# Temperature coefficient of a mixed group V composition, inferred from four growth runs

In GaAs$_{1-x}$Sb$_x$, arsenic and antimony share one sublattice, and the fraction $x$ taken by antimony depends on the wafer temperature as well as on the vapour. The coefficient $dx/dT$ at fixed vapour ratio converts a composition tolerance into a temperature tolerance. This tutorial derives that coefficient for a regular solution, infers its two energy parameters from four growth runs, and follows the errors of the runs into the result.

## 1. The problem

Four layers are grown around an operating point with $x = 1/2$ and a temperature $T_0$ of 550 °C. The vapour is described by the ratio of the tetramer partial pressures **at the growing surface**,

$$\rho = \frac{p_{\mathrm{Sb_4}}}{p_{\mathrm{As_4}}}, \qquad q = \frac{\rho}{\rho_{\mathrm{ref}}}.$$

The reference ratio $\rho_{\mathrm{ref}}$ is the same in all runs and need not be known. Runs 1 and 2 differ in vapour ratio, and runs 3 and 4 differ in temperature.

| Run | Temperature (°C) | Relative ratio $q$ | Antimony fraction $x$ |
|---|---|---|---|
| 1 | 550 | 0.70 | 0.398 |
| 2 | 550 | 1.40 | 0.603 |
| 3 | 530 | 1.00 | 0.402 |
| 4 | 570 | 1.00 | 0.579 |

These values are made for the exercise and rounded as data are. Everything inferred from them belongs to the model below and is not a measured property of GaAsSb.

Each entry carries an independent random error of zero mean. The standard deviations, rounding included, are $\sigma_x$ = 0.003 for the composition, $\sigma_T$ = 1 K for the temperature and $\sigma_q$ = 0.01 for $\ln q$.

The task is to find the exchange enthalpy $H$, the regular-solution parameter $W$ and the coefficient $dx/dT$ at the operating point, each with its standard deviation.

## 2. The model

The model rests on four premises.

1. The solid is a homogeneous regular solution of GaAs and GaSb.
2. The vapour is an ideal gas that carries the group V elements as As$_4$ and Sb$_4$.
3. The growing surface is in equilibrium with the adjacent vapour with respect to the exchange of As and Sb, and the layer keeps this composition when it is buried.
4. The standard enthalpy $H$ and entropy $S$ of the exchange, and the parameter $W$, are independent of temperature and composition.

Energies are per mole of formula units, that is, per mole of group V sites. The temperature $T$ in every formula is absolute, and $R$ is the gas constant. The exchange reaction is written in the direction that raises $x$:

$$\mathrm{GaAs(s)} + \tfrac14\,\mathrm{Sb_4(g)} \rightleftharpoons \mathrm{GaSb(s)} + \tfrac14\,\mathrm{As_4(g)}.$$

A positive $H$ thus means that replacing arsenic by antimony absorbs heat when the solids are the pure compounds. In terms of standard chemical potentials,

$$H - TS = \mu^\circ_{\mathrm{GaSb}} - \mu^\circ_{\mathrm{GaAs}} + \tfrac14\left(\mu^\circ_{\mathrm{As_4}} - \mu^\circ_{\mathrm{Sb_4}}\right).$$

By premise 1 the molar Gibbs energy of the solid is

$$G = (1-x)\mu^\circ_{\mathrm{GaAs}} + x\mu^\circ_{\mathrm{GaSb}} + RT\left[x\ln x + (1-x)\ln(1-x)\right] + Wx(1-x),$$

where a positive $W$ penalises mixing. Its slope is

$$\frac{\partial G}{\partial x} = \mu^\circ_{\mathrm{GaSb}} - \mu^\circ_{\mathrm{GaAs}} + RT\ln\frac{x}{1-x} + W(1-2x).$$

Raising $x$ by $dx$ takes $dx/4$ moles of Sb$_4$ from the vapour and returns $dx/4$ moles of As$_4$. Equilibrium therefore requires $\partial G/\partial x = (\mu_{\mathrm{Sb_4}} - \mu_{\mathrm{As_4}})/4$. Insert $\mu = \mu^\circ + RT\ln(p/p^\circ)$ for each gas, with the standard pressure $p^\circ$, and divide by $RT$:

$$\Phi \equiv \ln\frac{x}{1-x} + \frac{H + W(1-2x)}{RT} - \frac14\ln q = C. \tag{1}$$

The constant is $C = S/R + \tfrac14\ln\rho_{\mathrm{ref}}$. The entropy and the unknown reference ratio enter through this one sum, so the runs cannot separate them. The model has three unknowns: $H$, $W$ and $C$.

## 3. The temperature coefficient

Three abbreviations keep the algebra short:

$$h = H + W(1-2x), \qquad k = \frac{h}{RT^2}, \qquad f = \frac{1}{x(1-x)} - \frac{2W}{RT}.$$

Here $h$ is the exchange enthalpy in the alloy of composition $x$, and $k = -\partial\Phi/\partial T$ measures how strongly temperature drives the exchange. The quantity $f = \partial\Phi/\partial x$ equals $(\partial^2G/\partial x^2)/RT$ and is the stiffness of the solid against a change of composition.

Since $\Phi$ keeps the value $C$ from one equilibrium state to the next,

$$f\,dx - k\,dT - \tfrac14\,d\ln q = 0. \tag{2}$$

At fixed surface ratio the last term vanishes. The temperature coefficient, called $m$ below, is then $k/f$:

$$m \equiv \left(\frac{\partial x}{\partial T}\right)_q = \frac{x(1-x)\left[H + W(1-2x)\right]}{RT^2\left[1 - 2Wx(1-x)/(RT)\right]}. \tag{3}$$

A homogeneous solid is locally stable where $f > 0$, and there $m$ has the sign of $h$. Heating shifts the composition in the direction that absorbs heat.

The curve $f = 0$, or $RT = 2Wx(1-x)$, is the spinodal. The coefficient diverges as a point of the spinodal is approached from the stable side, provided that $h$ does not vanish at that point. For positive $W$ the spinodal has its maximum at $x = 1/2$, at the critical temperature

$$T_c = \frac{W}{2R}.$$

Above $T_c$ the stiffness is positive at every composition, because $1/[x(1-x)] \ge 4$. Then $\Phi$ rises monotonically from $-\infty$ to $+\infty$ as $x$ goes from 0 to 1, and Eq. (1) has one solution for each $T$ and $q$.

At $x = 1/2$ the term $W(1-2x)$ drops out, and Eq. (3) becomes

$$m = \frac{H}{4RT\,(T - T_c)}. \tag{4}$$

This is the ideal-solution value $H/(4RT^2)$ multiplied by $T/(T-T_c)$. A large coefficient can come from a large enthalpy or from a nearby critical point, and one measured temperature slope cannot tell the two apart.

The response to the vapour ratio supplies the missing information. At fixed temperature Eq. (2) gives $\partial x/\partial\ln q = 1/(4f)$, which contains $W$ but not $H$. This is why the data include a pair of runs at one temperature.

## 4. Inverting the data

For run $i$ define

$$L_i = \ln\frac{x_i}{1-x_i}, \qquad \beta_i = \frac{1}{RT_i}, \qquad g_i = (1-2x_i)\,\beta_i.$$

Equation (1) then reads

$$\Phi_i = L_i + \beta_i H + g_i W - \tfrac14\ln q_i = C.$$

It is nonlinear in the composition but linear in the unknowns. We can therefore solve it by subtracting runs, without replacing any derivative by a finite difference.

### The ratio pair gives W

Runs 1 and 2 share a temperature, so both $H$ and $C$ cancel from $\Phi_1 = \Phi_2$:

$$W = \frac{L_2 - L_1 - \tfrac14\ln(q_2/q_1)}{\Delta g}, \qquad \Delta g = g_1 - g_2 = \frac{2(x_2-x_1)}{RT_0}. \tag{5}$$

The data give $L_2 - L_1$ = 0.8318 and $\tfrac14\ln(q_2/q_1)$ = 0.1733. In an ideal solution these two numbers would be equal. Their difference, divided by $\Delta g$ = 0.05991 mol/kJ, is $W$ = 10.99 kJ/mol.

### The temperature pair gives H

Runs 3 and 4 share a vapour ratio, so $q$ and $C$ cancel from $\Phi_3 = \Phi_4$:

$$H + \kappa W = \frac{L_4 - L_3}{\Delta\beta}, \qquad \Delta\beta = \beta_3 - \beta_4, \qquad \kappa = \frac{g_3 - g_4}{\Delta\beta}. \tag{6}$$

Here $L_4 - L_3$ = 0.7158, $\Delta\beta$ = 0.007104 mol/kJ and $\kappa$ = 7.304. The temperature pair fixes the combination $H + \kappa W$ at 100.8 kJ/mol. Subtracting $\kappa W$ leaves $H$ = 20.5 kJ/mol.

An analysis that set $W = 0$ and read the enthalpy from a plot of $L$ against $1/T$ would return the whole combination. It would overstate $H$ by a factor of 4.9.

### The coefficient at the operating point

The inferred $W$ puts $T_c$ at 661 K. At $T_0$ the factor $T/(T-T_c)$ is 5.08, and Eq. (4) gives $m$ = 0.00461 K$^{-1}$. This is the local slope at $x = 1/2$. The chord between runs 3 and 4, which averages the slope over their temperature interval, is 0.00443 K$^{-1}$.

## 5. How errors reach H and W

Errors are propagated to first order. Let $\delta$ denote a recorded or inferred value minus the true value. By the derivatives in Eq. (2), the three errors of run $i$ change $\Phi_i$ by

$$e_i = f_i\,\delta x_i - k_i\,\delta T_i - \tfrac14\,\delta\ln q_i. \tag{7}$$

The three terms are independent, so $e_i$ has the variance

$$s_i^2 = (f_i\sigma_x)^2 + (k_i\sigma_T)^2 + (\sigma_q/4)^2.$$

We evaluate $f_i$ and $k_i$ with the recorded data and the inferred parameters.

| Run | $f_i$ | $f_i\sigma_x$ | $k_i\sigma_T$ | $\sigma_q/4$ | $s_i$ |
|---|---|---|---|---|---|
| 1 | 0.961 | 0.0029 | 0.0040 | 0.0025 | 0.0056 |
| 2 | 0.965 | 0.0029 | 0.0032 | 0.0025 | 0.0050 |
| 3 | 0.868 | 0.0026 | 0.0042 | 0.0025 | 0.0056 |
| 4 | 0.966 | 0.0029 | 0.0032 | 0.0025 | 0.0050 |

Temperature is the largest of the three contributions in each run. This includes runs 1 and 2, whose true temperatures can differ although their recorded temperatures agree.

The true data and parameters satisfy Eq. (1). With recorded data and inferred parameters, $\Phi_i$ therefore departs from the true $C$ by $e_i + \beta_i\,\delta H + g_i\,\delta W$. The inversion forces this departure to be the same for runs 1 and 2, and again the same for runs 3 and 4. Solving the two conditions gives

$$\delta W = -\frac{e_1 - e_2}{\Delta g}, \qquad \delta H = -\frac{e_3 - e_4}{\Delta\beta} - \kappa\,\delta W. \tag{8}$$

The two pairs have no run in common, so $\delta W$ is independent of $e_3 - e_4$. It follows that

$$\sigma_W^2 = \frac{s_1^2 + s_2^2}{\Delta g^2}, \qquad \sigma_H^2 = \frac{s_3^2 + s_4^2}{\Delta\beta^2} + \kappa^2\sigma_W^2, \qquad \mathrm{cov}(H,W) = -\kappa\,\sigma_W^2. \tag{9}$$

The temperature pair contributes 1.05 kJ/mol to $\sigma_H$. The error inherited from $W$ contributes 0.91 kJ/mol, and the two add in quadrature.

| Quantity | Inferred value | Standard deviation |
|---|---|---|
| $W$ (kJ/mol) | 10.99 | 0.12 |
| $H$ (kJ/mol) | 20.5 | 1.4 |
| $T_c$ (K) | 661 | 8 |

The correlation coefficient of $H$ and $W$ is $-\kappa\sigma_W/\sigma_H$ = −0.66. It is negative because an overestimate of $W$ attributes too much of the temperature response to a soft solid and leaves too little for the enthalpy.

The coldest run lies 142 K above $T_c$, which is more than ten standard deviations of $T_c$. The inferred parameters thus make the homogeneous solid stable in all four runs, in agreement with premise 1.

## 6. How errors reach the coefficient

At a chosen composition and temperature, $m = h/(RT^2 f)$ depends on $H$ through $h$, and on $W$ through both $h$ and $f$. Its logarithmic differential is

$$\frac{\delta m}{m} = \frac{\delta H}{h} + \left[\frac{1-2x}{h} + \frac{2}{RTf}\right]\delta W. \tag{10}$$

The two terms are correlated. Substituting $\delta H$ from Eq. (8) regroups them into independent terms:

$$\frac{\delta m}{m} = -\frac{e_3 - e_4}{h\,\Delta\beta} + \lambda\,\delta W, \qquad \lambda = \frac{1 - 2x - \kappa}{h} + \frac{2}{RTf}.$$

The relative variance of the coefficient is therefore

$$\left(\frac{\sigma_m}{m}\right)^2 = \frac{s_3^2 + s_4^2}{(h\,\Delta\beta)^2} + \lambda^2\sigma_W^2. \tag{11}$$

At $x = 1/2$ the factor $\lambda$ reduces to

$$\lambda = \frac{1}{2R(T - T_c)} - \frac{\kappa}{H}.$$

At the operating point its two parts are 0.371 mol/kJ and 0.357 mol/kJ, and they cancel to less than a tenth of either. An error in $W$ changes the stiffness and the inferred enthalpy by nearly the same fraction, so their quotient hardly moves.

Equation (11) gives a relative standard deviation of 5.1 % for $m$. This is smaller than the 6.8 % of $H$ itself. Treating $H$ and $W$ as independent in Eq. (10) would give 8.2 %, so the covariance has to be passed on together with the two parameters.

The next table applies Eqs. (3) and (11) at five points. At each point the vapour ratio is first set to give the stated composition and is then held fixed for the derivative. The last two rows extend premises 1 to 4 below the temperatures of the runs.

| $x$ | Temperature (°C) | $m$ (K$^{-1}$) | $\sigma_m/m$ (%) |
|---|---|---|---|
| 0.40 | 550 | 0.00422 | 4.6 |
| 0.50 | 550 | 0.00461 | 5.1 |
| 0.60 | 550 | 0.00340 | 5.9 |
| 0.50 | 500 | 0.00710 | 5.6 |
| 0.50 | 450 | 0.0137 | 9.2 |

The first and third rows have the same stiffness, since $f$ is symmetric about $x = 1/2$. Their coefficients differ because $W(1-2x)$ adds to $H$ on the arsenic-rich side and subtracts from it on the antimony-rich side.

On cooling at $x = 1/2$, both the coefficient and its relative error grow. The first part of $\lambda$ increases as $1/(T - T_c)$ while the second stays fixed, so the cancellation found at the operating point is lost. Near the critical point the first-order relative error of $m$ approaches $\sigma_{T_c}/(T - T_c)$, where $\sigma_{T_c} = \sigma_W/(2R)$.

How much does $W$ matter when the coefficient is carried beyond the temperatures of the runs? The plot shows $m$ at $x = 1/2$ from Eq. (4), with limits of one standard deviation from Eq. (11), beside two ideal-solution curves: one with the inferred $H$, and one with the enthalpy $H + \kappa W$ that an analysis with $W = 0$ would return. The first lies far below Eq. (4) throughout, while the second nearly matches it at the operating point but misses the steep rise on cooling and falls short by a factor of 2.4 at 450 °C.

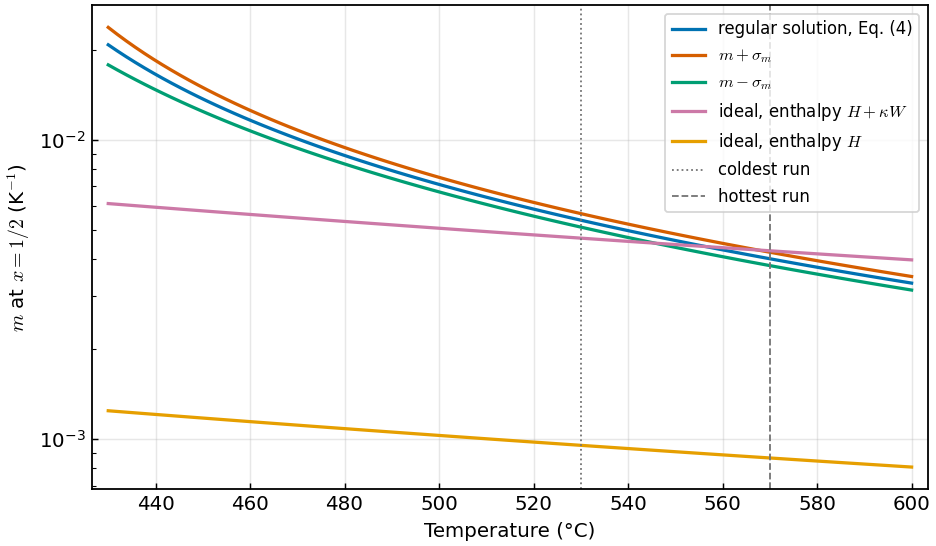

## 7. A consistency check

Four runs and three unknowns leave one condition unused: both pairs must give the same $C$ within their errors. The ratio pair gives $\Phi_1$ = 2.9940 and the temperature pair gives $\Phi_3$ = 2.9910. If the model holds, the mismatch $M = \Phi_1 - \Phi_3$ consists of error terms alone:

$$M = e_1 - e_3 + (\beta_1 - \beta_3)\,\delta H + (g_1 - g_3)\,\delta W.$$

Inserting Eq. (8) turns this into

$$M = (1-b)\,e_1 + b\,e_2 - (1+a)\,e_3 + a\,e_4,$$

$$a = \frac{\beta_1 - \beta_3}{\Delta\beta}, \qquad b = \frac{g_1 - g_3 - \kappa(\beta_1 - \beta_3)}{\Delta g}.$$

Its variance is $(1-b)^2s_1^2 + b^2s_2^2 + (1+a)^2s_3^2 + a^2s_4^2$. With $a$ = −0.512 and $b$ = 0.451, the standard deviation is 0.0053. The mismatch found is 0.0030, less than one standard deviation, so the four runs are consistent with the model.

Taking the mean of $\Phi_1$ and $\Phi_3$ for $C$, Eq. (1) places the operating point at $\ln q = 4[H/(RT_0) - C]$, or $q$ = 0.99.

## 8. Errors shared by all runs

### Calibration offsets

A common factor in all vapour ratios cancels from Eqs. (5) and (6) and changes neither $H$ nor $W$. For a common offset in composition or temperature, we remove the offset from the data and solve Eqs. (5) and (6) again. The table gives the parameters inferred from the recorded data minus those inferred from the corrected data.

| Offset in all four runs | $\delta W$ (J/mol) | $\delta H$ (J/mol) |
|---|---|---|
| $x$ recorded too high by 0.01 | −5.4 | 140 |
| $T$ recorded too high by 10 K | 130 | 500 |

Both offsets exceed the corresponding random error of a single run, yet each shifts $H$ by less than $\sigma_H$. To first order, Eq. (7) gives $e_i = f_i\,\delta x$ or $e_i = -k_i\,\delta T$. In Eq. (8) an offset then acts through the difference of $f_i$ or $k_i$ within a pair, whereas the random errors of a pair add in quadrature.

### A surface ratio that drifts with temperature

Suppose that the true surface ratio is not the recorded $q$ but

$$q_{\mathrm{true}} = q\,\exp\left[-E\left(\frac{1}{RT} - \frac{1}{RT_0}\right)\right],$$

with a constant energy $E$. Inserting this into Eq. (1) gives an equation of the same form in the recorded $q$, with $H + E/4$ in place of $H$ and a shifted constant. The inversion returns the correct $W$ and an enthalpy that is off by $E/4$. The mismatch $M$ is unchanged, so the check of Section 7 cannot reveal the drift.

At $T_0$ the drift is $d\ln q_{\mathrm{true}}/dT = E/(RT_0^2)$. A drift of 0.099 % per kelvin is enough to bias $H$ by one standard deviation. If $E$ is not zero, the fitted $m$ is the coefficient at fixed recorded ratio.

### An elastic energy

Suppose that the layer is strained to fit a substrate that it matches at $x = x_0$. With a misfit linear in $x$ and constant elastic moduli, $G$ gains a term $B(x - x_0)^2$ with a positive constant $B$. The slope of this term is

$$2B(x - x_0) = B(1 - 2x_0) - B(1 - 2x).$$

Equation (1) again keeps its form, now with $W - B$ in place of $W$ and $H + B(1 - 2x_0)$ in place of $H$. The four runs determine these combinations and cannot separate $B$ from them. Equation (3), evaluated with the fitted values, then gives the coefficient for homogeneous strained layers on that substrate.

## 9. The process window

At the operating point the model's coefficient is $m$ = 0.0046 K$^{-1}$, with a standard deviation of 2 × 10⁻⁴ K$^{-1}$. Let the specification allow $x$ to deviate by ±0.005. At fixed surface ratio, and to first order in the deviation, the wafer temperature must then stay within ±1.1 K. This limit has the same relative standard deviation as $m$, 5.1 %.

A known temperature shift can be compensated through the vapour. Setting $dx = 0$ in Eq. (2) gives

$$\left(\frac{\partial\ln q}{\partial T}\right)_x = -\frac{4\left[H + W(1-2x)\right]}{RT^2}.$$

The stiffness has cancelled, so this correction stays finite at the spinodal. At the operating point it depends on $H$ and not on $W$, and it carries the relative error of $H$. To hold $x = 1/2$, the surface ratio of Sb$_4$ to As$_4$ must fall by (1.45 ± 0.10) % for each kelvin of temperature rise.